Moving the bottleneck near a parabolic saddle

Let s be the distance along the minimum-energy path, scaled to a mass μ, zero at the saddle and positive toward products. The potential is V = V₀ − fs²/2, where f = μω² and ω is the magnitude of the imaginary barrier frequency. Take classical motion along s, no tunnelling, and β = 1/(k_BT). A dividing surface at s gives a rate constant k(s) ∝ Q(s) exp(−βV), where Q is the transverse partition function with energies counted from V(s). Conventional transition-state theory takes k_TST = k(0); canonical variational theory takes the minimum, k_CVT = k(s*). Define Γ = k_CVT/k_TST.

Expand ln Q = ln Q₀ + a·s + b·s²/2. Predict: for a > 0, which way does the bottleneck move?

Toward reactants, where Q is smaller. To second order,

ln[k(s)/k(0)] = a·s + βKs²/2, with K = f + b/β.

For K > 0, minimising gives

s* = −a/(βK), Γ = exp[−a²/(2βK)]. (1)

Model collinear H + H₂ with one harmonic transverse mode of zero-point energy E(s) = E₀ + gs + cs²/2, with 0 < c < f. Then Q = 1/(2 sinh βE), and with x = βE₀ differentiation gives

a = −βg coth x, K = f − c coth x + βg²/sinh²x.

As T → 0,

s* → g/(f − c), ln Γ ≈ −βg²/[2(f − c)]. (2)

Symmetry requires g = 0, so a = 0 and the sign of K decides. Assume the model values f = 5 eV/Å², c = 4 eV/Å² and E₀ = 0.13 eV. At 300 K the stiffness K is 1.00 eV/Å², positive, so s* = 0 and Γ = 1. Here coth x = 1.00009; predict with (2), then calculate with (1).

Change 1. Break the symmetry with an assumed slope g = 0.1 eV/Å. Which way, and how far?

The zero-point energy rises toward products, so the bottleneck moves there, by about g/(f − c). Calculation gives s* = 0.100 Å and Γ = 0.824. Dropping b, so that K = μω², gives 0.0200 Å and 0.962: the negative b amplifies both effects.

Changes 2 to 4 each start from change 1.

Change 2. Halve the temperature. Which responds, s* or Γ?

In (2) only ln Γ contains β, so the shift should stay and Γ should be squared. Calculation gives 0.100 Å and 0.679.

Change 3. Flatten the barrier to f = 4.5 eV/Å², halving f − c. What doubles?

Both s* and ln Γ should. Calculation gives s* = 0.200 Å and Γ = 0.679.

Change 4. Double all masses, μ included. Does Γ rise?

V(s) is unchanged, while E₀, g and c are divided by √2. The slope weakens and f − c grows, so Γ rises: (2) multiplies s* by 0.33 and ln Γ by 0.23. Calculation gives s* = 0.0327 Å and Γ = 0.956.

Change 5. Return to the symmetric model and heat it. Can the bottleneck leave the saddle although a = 0?

Yes: coth x grows, so K falls and changes sign at

T_c = E₀/[k_B artanh(c/f)] = 1373 K.

Beyond this, (1) does not apply. The unexpanded Q gives

d ln k/ds = βs[f − c coth βE(s)].

The bracket increases with |s|, so Γ = 1 up to T_c. Above T_c, predict the number of bottlenecks.

Two, one on each side, where the bracket vanishes. There E = E₀T/T_c, so

s* = ±√[(2E₀/c)(T/T_c − 1)],

Γ = √(f²/c² − 1) · sinh x · exp(βfs*²/2).

At 2000 K they lie at ±0.172 Å, and Γ = 0.955.

Where does the bottleneck lie at each temperature, with and without the slope? The plot shows s* from the unexpanded Q for f = 5 eV/Å², c = 4 eV/Å² and E₀ = 0.13 eV: in the symmetric model it stays at the saddle up to T_c = 1373 K and then splits into two. With g = 0.1 eV/Å the lowest minimum of k(s) sits at g/(f − c) = 0.100 Å when cold, as (2) predicts, and moves smoothly toward products on heating, with no threshold.

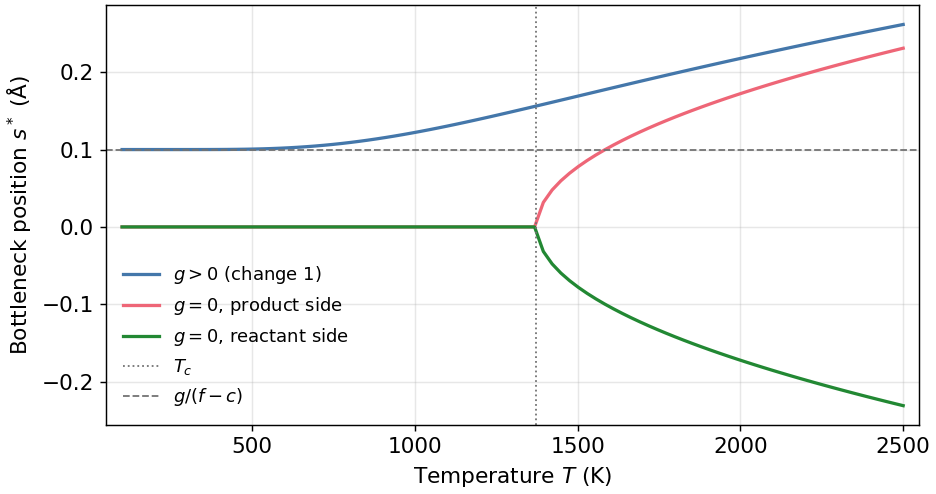

